\section*{Does the $r_{12}$ expansion of a singlet pair survive close to a nucleus?}

\textbf{Question.} For two electrons in a singlet I expand the wave function, averaged over the direction of $\mathbf r_{12}$, as its value at coalescence times $1+\frac12 r_{12}+a_2r_{12}^2+\dots$. The cusp coefficient $\frac12$ is the same wherever the electrons meet away from a nucleus. What happens to the rest of the series when the meeting point approaches a nucleus? How far out in $r_{12}$ can I use it, and does $a_2$ stay finite? I would like to see the steps, and some numbers for the $1s^2$ core pair of carbon.

\bigskip

\textbf{Answer.} For the two-electron singlet ground state, if the centre of mass of the pair is at distance $R$ from a nucleus of charge $Z$, the series cannot represent the wave function beyond $r_{12}=2R$, and $a_2$ diverges as $-Z/(6R)$ when $R\to0$. Problems 1 to 6 derive this, and Problems 7 and 8 apply it to carbon.

\subsection*{Premises and notation}

Atomic units are used, with lengths in bohr. Two nonrelativistic electrons move around a fixed point nucleus of charge $Z\ge1$ at the origin:
\begin{equation}
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+V+\frac1{r_{12}},\qquad V=-\frac Z{r_1}-\frac Z{r_2}.
\end{equation}
$\Psi$ is the spatial part of the singlet ground state, with energy $E$. It is positive, symmetric under exchange and invariant under rotations. The pair coordinates are
\begin{equation}
\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad \mathbf r=\mathbf r_1-\mathbf r_2,\qquad t=\frac r{2R},
\end{equation}
so that $r=r_{12}$. Let $\mu$ be the cosine of the angle between $\mathbf R$ and $\mathbf r$. A bar denotes the average over the direction of $\mathbf r$ at fixed $\mathbf R$ and $r$. The coefficients in question are defined, for $R>0$, by
\begin{equation}\label{eq:series}
\bar\Psi(r,R)=\frac12\int_{-1}^{1}\Psi\,d\mu=\Psi_0(R)\left[1+a_1r+a_2(R)\,r^2+\dots\right],
\end{equation}
where $\Psi_0(R)$ is the value of $\Psi$ with both electrons at $\mathbf R$.

Two regularity theorems for Coulomb eigenfunctions, due to Fournais, M. and T. Hoffmann-Ostenhof and S{\o}rensen, are used.

\textbf{Two-particle coalescence.} Where none of the distances $r_1$, $r_2$, $r$ vanishes, $\Psi$ is real analytic. Near a configuration in which one of them, call it $d$, vanishes and the other two do not,
\begin{equation}\label{eq:AB}
\Psi=A+d\,B,
\end{equation}
with $A$ and $B$ real analytic in the Cartesian coordinates.

\textbf{Three-particle coalescence.} With $\rho^2=r_1^2+r_2^2$, near $\rho=0$
\begin{equation}\label{eq:triple}
\Psi=\exp\left[-Z(r_1+r_2)+\tfrac12r+c\,\mathbf r_1\cdot\mathbf r_2\ln\rho^2\right]\Phi,\qquad c=-\frac{Z(\pi-2)}{3\pi},
\end{equation}
where $\Phi$ has Lipschitz continuous first derivatives, and hence bounded second derivatives.

\subsection*{Problem 1. The nuclear attraction seen from the pair}

Write $H$ in pair coordinates, expand $V$ in powers of $r$, and find the radius of convergence and its geometric meaning.

\textbf{Solution.} From $\nabla_1=\frac12\nabla_R+\nabla_r$ and $\nabla_2=\frac12\nabla_R-\nabla_r$,
\begin{equation}\label{eq:H}
H=-\nabla_r^2-\tfrac14\nabla_R^2+\frac1r+V.
\end{equation}
The electrons are at $\mathbf R\pm\mathbf r/2$, so
\begin{equation}\label{eq:r1r2}
r_1=R\sqrt{1+2t\mu+t^2},\qquad r_2=R\sqrt{1-2t\mu+t^2}.
\end{equation}
The generating function of the Legendre polynomials $P_l$ expands $1/r_1$ and $1/r_2$. The odd orders cancel in the sum, which leaves
\begin{equation}\label{eq:V}
V=-\frac{2Z}R\sum_{l=0,2,4,\dots}t^lP_l(\mu)=-\frac{2Z}R-\frac{Zr^2}{2R^3}P_2(\mu)-\dots
\end{equation}
In the complex $t$ plane the radicand of $r_2$ vanishes at $t=\mu\pm i\sqrt{1-\mu^2}$, and that of $r_1$ at the negatives of these points. All of them have modulus 1. For $\mu\ne0$ the singularities of $1/r_1$ and $1/r_2$ lie at different points, and for $\mu=0$ the two terms are equal, so they do not cancel. The radius of convergence is therefore $t=1$, or $r=2R$, in every direction.

At $r=2R$ the sphere of radius $r/2$ about $\mathbf R$, on which the electrons lie, passes through the nucleus. Furthermore,
\begin{equation}\label{eq:angle}
\mathbf r_1\cdot\mathbf r_2=R^2-\tfrac14r^2=R^2(1-t^2).
\end{equation}
Thus $r<2R$ is the condition that the two electrons subtend an acute angle at the nucleus.

\subsection*{Problem 2. The first two coefficients}

For fixed $R>0$, find $a_1$, and express $a_2$ through $\Psi_0$ and $E$.

\textbf{Solution.} Use \eqref{eq:AB} with $d=r$. Terms of odd degree in the components of $\mathbf r$ average to zero, so $\bar A$ is a series in even powers of $r$ and $r\bar B$ a series in odd powers. Hence \eqref{eq:series} converges for sufficiently small $r$.

Now average $H\Psi=E\Psi$. The average commutes with $\nabla_R^2$ and removes the angular part of $\nabla_r^2$. By \eqref{eq:V}, $V=-2Z/R+O(r^2)$. Therefore
\begin{equation}
-\frac1r\frac{\partial^2(r\bar\Psi)}{\partial r^2}+\frac{\bar\Psi}r-\frac14\nabla_R^2\bar\Psi-\left(\frac{2Z}R+E\right)\bar\Psi=O(r^2).
\end{equation}
The first term turns $r^n$ into $-n(n+1)r^{n-2}$. Inserting \eqref{eq:series} and collecting the orders $r^{-1}$ and $r^0$ gives
\begin{align}
(1-2a_1)\Psi_0&=0,\\
(a_1-6a_2)\Psi_0-\tfrac14\nabla_R^2\Psi_0-\left(\frac{2Z}R+E\right)\Psi_0&=0.
\end{align}
The first equation is Kato's cusp condition, $a_1=\frac12$, for every $R>0$. The second gives
\begin{equation}\label{eq:a2}
a_2(R)=\frac16\left[\frac12-E-\frac{2Z}R-\frac{\nabla_R^2\Psi_0}{4\Psi_0}\right].
\end{equation}
Unlike $a_1$, the coefficient $a_2$ contains the potential at the meeting point and the local kinetic energy of the centre of mass. Both are needed for the limit $R\to0$.

\subsection*{Problem 3. The divergence at the nucleus}

Find the terms of $a_2(R)$ that are unbounded as $R\to0$.

\textbf{Solution.} Put $\mathbf r_1=\mathbf r_2=\mathbf R$ in \eqref{eq:triple}. Then $\Psi_0=e^G$ with
\begin{equation}
G=-2ZR+cR^2\ln(2R^2)+\ln\Phi_0,
\end{equation}
where $\Phi_0$ is $\Phi$ at these configurations. Since $\Phi_0$ is positive and has bounded first and second derivatives, so has $\ln\Phi_0$ bounded first and second derivatives. The gradient of $G$ is then bounded as well. With
\begin{equation}
\nabla_R^2R=\frac2R,\qquad \nabla_R^2\left[R^2\ln(2R^2)\right]=6\ln(2R^2)+10,
\end{equation}
we obtain
\begin{equation}
\frac{\nabla_R^2\Psi_0}{\Psi_0}=\nabla_R^2G+|\nabla_RG|^2=-\frac{4Z}R+12c\ln R+O(1).
\end{equation}
In the bracket of \eqref{eq:a2} the kinetic term therefore contributes $+Z/R-3c\ln R$. It cancels half of the potential term $-2Z/R$, and the other half remains:
\begin{equation}\label{eq:main}
\boxed{\,a_2(R)=-\frac Z{6R}+\frac{Z(\pi-2)}{6\pi}\ln R+O(1)\,}
\end{equation}
Since $R\ln R\to0$, it follows that $R\,a_2\to-Z/6$. The energy enters the bounded remainder and neither of the two divergent terms.

\subsection*{Problem 4. The origin of the pole}

Remove the repulsion $1/r$ from $H$. Find the second-order coefficient of the resulting ground state by direct expansion, and compare it with the method of Problem 2.

\textbf{Solution.} The ground state is $e^{-Z(r_1+r_2)}$, with $E=-Z^2$. By \eqref{eq:r1r2} the sum $r_1+r_2$ is even in $t$, and
\begin{equation}
r_1+r_2=2R+\frac{r^2}{4R}(1-\mu^2)+O(r^4).
\end{equation}
The average of $1-\mu^2$ is $\frac23$, so
\begin{equation}\label{eq:bare}
\overline{e^{-Z(r_1+r_2)}}=e^{-2ZR}\left[1-\frac{Z}{6R}\,r^2+O(r^4)\right].
\end{equation}
In the method of Problem 2 we now have $a_1=0$, which removes the $\frac12$ from the bracket of \eqref{eq:a2}. With $\Psi_0=e^{-2ZR}$ we have $\nabla_R^2\Psi_0/\Psi_0=4Z^2-4Z/R$, and
\begin{equation}
a_2=\frac16\left[Z^2-\frac{2Z}R-Z^2+\frac ZR\right]=-\frac Z{6R},
\end{equation}
in agreement with \eqref{eq:bare}.

The pole in \eqref{eq:main} is thus present without any repulsion. It comes from the electron--nucleus cusps: the cone $-Zr_i$ has the second derivative $-Z/R$ across the radial direction at distance $R$ from its tip, and separating the electrons at fixed $\mathbf R$ samples this curvature.

\subsection*{Problem 5. The bound on the range of the series}

Problem 1 concerned the potential. Show that $\bar\Psi$ itself is not analytic in $r$ at $r=2R$.

\textbf{Solution.} Exchange symmetry makes $\Psi$ even in $\mu$, so it suffices to integrate over $-1\le\mu\le0$, where $r_1\le r_2$. From $r_1^2=R^2+\frac14r^2+Rr\mu$ we get $d\mu=2r_1\,dr_1/(Rr)$. With $\delta=R-r/2$,
\begin{equation}\label{eq:avg}
\bar\Psi=\frac2{Rr}\int_{|\delta|}^{\sqrt{R^2+r^2/4}}\Psi\,r_1\,dr_1.
\end{equation}
For $r$ near $2R$, the part of the integral in which $r_1$ stays away from zero contains no coalescence and is analytic in $r$.

Near the lower limit use \eqref{eq:AB} with $d=r_1$. The terms in $1/r_1$ of the Schr\"odinger equation are $-B/r_1-ZA/r_1$. They must cancel, so $B=-ZA$ at $r_1=0$. For $r=2R$ the value of $A$ there is $\Psi_N(R)$, defined as the wave function with one electron on the nucleus and the other at distance $2R$.

After averaging over the azimuth about $\mathbf R$, the functions $A$ and $B$ are analytic in $r$ and $\mu$, and hence in $r$ and $r_1^2$. A term $r_1^{2k}$ of $A$ contributes a multiple of $\delta^{2k+2}$ at the lower limit of \eqref{eq:avg}, which is analytic. A term $r_1^{2k}$ of $B$ contributes a multiple of $|\delta|^{2k+3}$, which is not. The leading non-analytic part comes from $k=0$ and is
\begin{equation}
-\frac2{Rr}\,\frac{B\,|\delta|^3}3=\frac{Z\Psi_N}{24R^2}\,|r-2R|^3+O\left(|r-2R|^4\right).
\end{equation}
The third derivative of $|x|^3$ jumps by 12 at $x=0$. Thus $\bar\Psi$ and its first two derivatives are continuous at $r=2R$, while
\begin{equation}\label{eq:jump}
\left.\frac{\partial^3\bar\Psi}{\partial r^3}\right|_{r=2R+0}-\left.\frac{\partial^3\bar\Psi}{\partial r^3}\right|_{r=2R-0}=\frac{Z\,\Psi_N(R)}{2R^2}.
\end{equation}
The jump is nonzero because $\Psi$ is positive. A power series is analytic inside its interval of convergence, so \eqref{eq:series} cannot equal $\bar\Psi$ on any interval that starts at $r=0$ and reaches beyond $2R$. This upper bound on the range of the expansion shrinks to zero with $R$.

\subsection*{Problem 6. Non-uniformity}

Find $\bar\Psi$ when $r$ and $R$ are both small but have any ratio. Decide whether the limits $r\to0$ and $R\to0$ of the slope $\sigma=\partial\ln\bar\Psi/\partial r$ commute.

\textbf{Solution.} Rotational invariance forces the gradient of $\Phi$ to vanish at $\rho=0$. Writing $\Psi_c$ for the value of $\Psi$ there, \eqref{eq:triple} gives
\begin{equation}
\frac\Psi{\Psi_c}=1-Z(r_1+r_2)+\frac r2+O(\rho^2\ln\rho),
\end{equation}
and the first derivatives of the remainder are $O(\rho\ln\rho)$. Here $\rho^2=2R^2+\frac12r^2$. The substitution of Problem 5, applied over the whole range of $\mu$, yields
\begin{equation}
\bar r_1=\bar r_2=\frac{(R+r/2)^3-|R-r/2|^3}{3Rr}=R\,h(t),
\end{equation}
where
\begin{equation}
h(t)=\begin{cases}1+\dfrac{t^2}3,&t\le1,\\[2ex] t+\dfrac1{3t},&t\ge1.\end{cases}
\end{equation}
Consequently
\begin{equation}\label{eq:uniform}
\frac{\bar\Psi}{\Psi_c}=1+\frac r2-2ZR\,h(t)+O(\rho^2\ln\rho).
\end{equation}
For $t\le1$ the nuclear term is $-2ZR-Zr^2/(6R)$, which displays the pole of $a_2$ again. Its series in $r$ terminates and so converges for all $r$, yet it ceases to equal the function at $r=2R$. There $h'''$ jumps by $-2$, so the third $r$ derivative of $-2ZRh$ jumps by $Z/(2R^2)$, in agreement with \eqref{eq:jump} as $\Psi_N\to\Psi_c$.

Differentiation gives, up to terms $O(\rho\ln\rho)$,
\begin{equation}\label{eq:slope}
\sigma=\frac12-Zh'(t)=\begin{cases}\dfrac12-\dfrac{2Zt}3,&t\le1,\\[2ex] \dfrac12-Z+\dfrac Z{3t^2},&t\ge1.\end{cases}
\end{equation}
Taking $r\to0$ first means $t\to0$, and taking $R\to0$ first means $t\to\infty$. Hence
\begin{equation}\label{eq:limits}
\lim_{R\to0}\,\lim_{r\to0}\sigma=\frac12,\qquad \lim_{r\to0}\,\lim_{R\to0}\sigma=\frac12-Z.
\end{equation}
The limits do not commute. For $R\to0$ the slope changes sign at $t=3/(4Z)$, that is, at $r=3R/(2Z)$.

To see the non-uniformity in the series itself, shrink the configuration at fixed $t\le1$. Equation \eqref{eq:uniform} gives
\begin{equation}
\frac1r\left[\frac{\bar\Psi}{\Psi_0}-1-\frac r2\right]\longrightarrow-\frac{Zt}3.
\end{equation}
The remainder after the cusp term is of order $r^2$ at each fixed $R$, but of order $r$ along this path. No bound of the form $Cr^2$ with $C$ independent of $R$ can hold for it.

\subsection*{Problem 7. Carbon: how much of the core pair lies within the bound?}

Model the $1s^2$ core of carbon by two electrons and a nucleus with $Z=6$, leaving out the valence electrons. For numbers at finite $R$, assume the model function
\begin{equation}\label{eq:model}
\Psi_m=\left(1+\frac r2\right)e^{-Z(r_1+r_2)}.
\end{equation}
Find the probability that $r<2R$ in this model.

\textbf{Solution.} The function $\Psi_m$ is positive, symmetric and rotationally invariant. It has the form \eqref{eq:AB}, with $B=A/2$ at $r=0$ and $B=-ZA$ at $r_1=0$ or $r_2=0$. The argument of Problem 5 therefore applies to it.

Let $\theta$ be the angle between $\mathbf r_1$ and $\mathbf r_2$. By \eqref{eq:angle} we need the probability that $\theta<\pi/2$. Without the factor $1+r/2$, $\cos\theta$ is uniformly distributed and the probability is $\frac12$. At fixed $r_1$ and $r_2$ that factor grows with $\theta$, so it lowers the probability.

For the value, set $u=r_1+r_2$, $y=|r_1-r_2|/u$ and $v=\sin(\theta/2)$. The law of cosines becomes
\begin{equation}
r=u\,g,\qquad g=\sqrt{y^2+(1-y^2)v^2},
\end{equation}
and the volume element is proportional to $u^5(1-y^2)^2v\,du\,dy\,dv$. With the weight $u^5e^{-2Zu}$, the means of $u$ and $u^2$ are $3/Z$ and $21/(2Z^2)$. Integrating $(1+ug/2)^2$ over $u$ then shows that the probability of $v<b$ is proportional to
\begin{equation}
N(b)=\int_0^1dy\,(1-y^2)^2\int_0^bdv\,v\left[1+\frac{3g}Z+\frac{21g^2}{8Z^2}\right].
\end{equation}
An acute angle means $v<1/\sqrt2$, and quadrature gives
\begin{equation}
P(r<2R)=\frac{N(1/\sqrt2)}{N(1)}=0.467.
\end{equation}
More than half of the probability of the model pair lies beyond the bound $r=2R$.

\subsection*{Problem 8. Carbon: the coefficient and the range}

Specialise \eqref{eq:main} and \eqref{eq:limits} to the two-electron carbon core. Then use \eqref{eq:model} to find the most probable distance of the meeting point from the nucleus, and evaluate the bound, $a_2$ and the truncated series at that distance.

\textbf{Solution.} For the ground state of the two-electron Hamiltonian with $Z=6$,
\begin{equation}
a_2(R)=-\frac1R+0.363\,\ln R+O(1).
\end{equation}
Near the nucleus the slope $\sigma$ runs from $\frac12$ for $r\ll R$ to $-5.5$ for $r\gg R$. For $R\to0$ it passes through zero at $r=R/4$, one eighth of the way to the bound.

For the model function, multiply \eqref{eq:bare} by $1+r/2$. This gives $\Psi_0=e^{-2ZR}$, $a_1=\frac12$ and $a_2=-Z/(6R)$ at every $R>0$, so the model has the same pole as the eigenfunction. The distance $R$ of the meeting point from the nucleus is distributed in proportion to $R^2\Psi_0^2$, which after normalisation is
\begin{equation}
w(R)=32Z^3R^2e^{-4ZR}.
\end{equation}
Its maximum lies at $R_*=1/(2Z)=0.0833$ bohr, or $4.41$ pm. There
\begin{equation}
2R_*=\frac1Z=0.167\ \text{bohr},\qquad a_2(R_*)=-\frac{Z^2}3=-12.0\ \text{bohr}^{-2}.
\end{equation}
The mean of $1/R$ over $w$ is $2Z$. The mean of $a_2$ is therefore also $-Z^2/3$: the factor $R^2$ in $w$ makes the pole integrable.

The table compares the truncated series at $R=R_*$ with the full average of the model, obtained by quadrature from
\begin{equation}
\frac{\bar\Psi_m}{\Psi_0}=\left(1+\frac r2\right)\int_0^1e^{-Z(r_1+r_2-2R)}\,d\mu,
\end{equation}
with $r_1$ and $r_2$ given by \eqref{eq:r1r2}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ & $r$ (pm) & $1+r/2$ & $1+r/2+a_2r^2$ & $\bar\Psi_m/\Psi_0$\\
\hline
$1/8$ & $1.10$ & $1.010$ & $1.005$ & $1.005$\\
$1/4$ & $2.20$ & $1.021$ & $1.000$ & $1.000$\\
$1/2$ & $4.41$ & $1.042$ & $0.958$ & $0.959$\\
$1$ & $8.82$ & $1.083$ & $0.750$ & $0.779$\\
$2$ & $17.6$ & $1.167$ & $-0.167$ & $0.364$\\
\hline
\end{tabular}
\end{center}

The quadratic term cancels the cusp term at $r=3R/Z$, which is the row $t=1/4$. In the rows below it the averaged function is smaller than its value at coalescence, although the cusp term alone would make it larger. At $t=2$ the quadratic polynomial is negative while the function is positive.

The comparison of the truncated series with the full average $\bar\Psi_m/\Psi_0$ is plotted below as a function of $t$, for $Z=6$ and $R=R_*=0.0833$ bohr. The cusp term alone keeps rising and leaves the full average well inside the bound, whereas the quadratic polynomial follows it closely up to about $t=1/2$ and then falls increasingly below it. The full average looks smooth at the bound $t=1$, because the jump there occurs only in its third derivative.

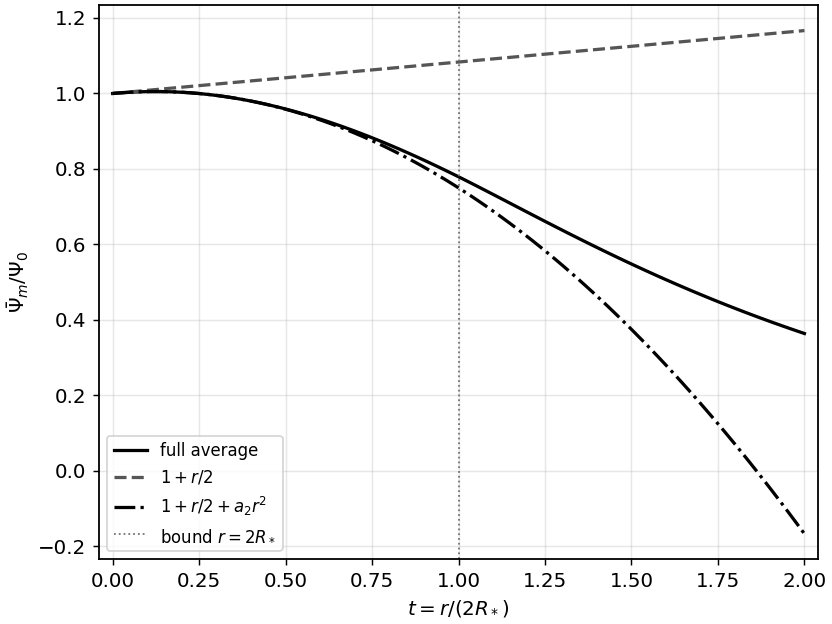

At the most probable distance of the meeting point from the nucleus, the expansion for the model carbon core is thus confined to $r_{12}$ below $8.82$ pm, and its second-order term already matches the cusp term in size at $2.20$ pm. A fraction $\int_0^{R_*}w\,dR=1-5e^{-2}=0.323$ of the meeting points lies still closer to the nucleus, where both lengths shrink in proportion to $R$ and $|a_2|$ grows as $1/R$.